Direct-image width of a screw dislocation (220, symmetric Laue)

Result
A straight screw dislocation parallel to the diffraction vector g has a direct image of width

W = |g·b| Λ/π

Here b is the Burgers vector, |g| = 1/d, d is the plane spacing and Λ is the Pendellösung length at the Bragg angle. The image edge is set by convention where the tilt of the planes equals half the Darwin width, and the Darwin width is the full width at half maximum of the thickness-averaged Laue reflection curve.

Premises
• Two waves, σ polarisation, no absorption, and a real positive susceptibility coefficient χ for both g and −g.
• Isotropic elasticity without surface relaxation; the line lies parallel to the surface.
• Each tilted region is compared with a perfect matrix.

Smallest model: two amplitudes
Let t be the depth, and D₀ and D₁ the transmitted and diffracted amplitudes. If the planes are off the Bragg angle by Δθ, the tip of g moves by Δθ/d along the surface normal. With η = ΔθΛ/d and Λ = λ cos θ/χ, where λ is the wavelength and θ the Bragg angle,

dD₀/dt = (iπ/Λ) D₁
dD₁/dt = (iπ/Λ) (D₀ + 2η D₁)

For D₀ = 1 and D₁ = 0 at t = 0 the solution gives

|D₁|² = sin²(π t √(1+η²)/Λ) / (1+η²)

Averaged over one period in t this is 1/[2(1+η²)]. It falls to half its peak at η = ±1, so half the Darwin width is δ = d/Λ.

Add the dislocation
Put the line at x = z = 0, with z along the surface normal and x across the line in the surface plane. The displacement along the line is u = bφ/(2π), where φ is the angle around it and b = |b|. The tilt within the scattering plane is

Δθ = ∂u/∂z = b x / [2π(x² + z²)]

The other component, ∂u/∂x, moves g perpendicular to the scattering plane and leaves the Bragg condition unchanged to first order.

A ray at the Bragg angle of the tilted region misses that of the matrix by |Δθ|. The condition |Δθ| ≥ δ becomes

x² + z² ≤ R|x|,  R = b/(2πδ) = |g·b| Λ/(2π)

These are two discs of diameter R that touch at the line. They reach from x = −R to x = +R. The diffracted beam has no x component, so projection along it keeps this width: W = 2R.

Numbers
Take a model diamond-structure semiconductor at 30 keV, with assumed lattice parameter a = 0.57 nm and assumed χ = 1.6 × 10⁻⁶. For b = (a/2)[110] and g = 220, |g·b| = 2.

θ = 5.89°
Λ = 25.7 µm
Darwin width 2δ = 15.7 µrad
R = 8.18 µm
W = 16.4 µm

At z = 0, η = R/x for x > 0. The matrix reflectivity for the ray that suits the tilted region, relative to its peak, is then:

x = R/2 = 4.09 µm: η = 2, reflectivity 1/5
x = R = 8.18 µm: η = 1, reflectivity 1/2
x = 2R = 16.4 µm: η = 1/2, reflectivity 4/5

Comparison with the general statement
Setting the full tilt b/(2πr) equal to δ, with r the distance from the line, gives one disc of radius R. The two-amplitude model gives two smaller discs inside it. Both regions have the same projected width, |g·b| Λ/π.

The plot below shows the edges of both regions in the quadrant x ≥ 0, z ≥ 0, with lengths in units of R and the dislocation at the origin; the other three quadrants are mirror images. The two-amplitude edge starts at the line and rises only to z = R/2, whereas the full-tilt edge starts at z = R directly above the line. Both come down to z = 0 at x = R, which sets the common width 2R.

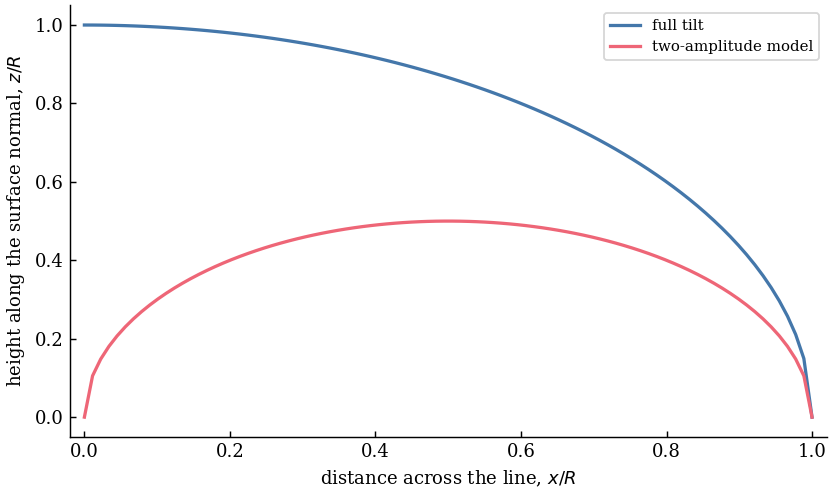

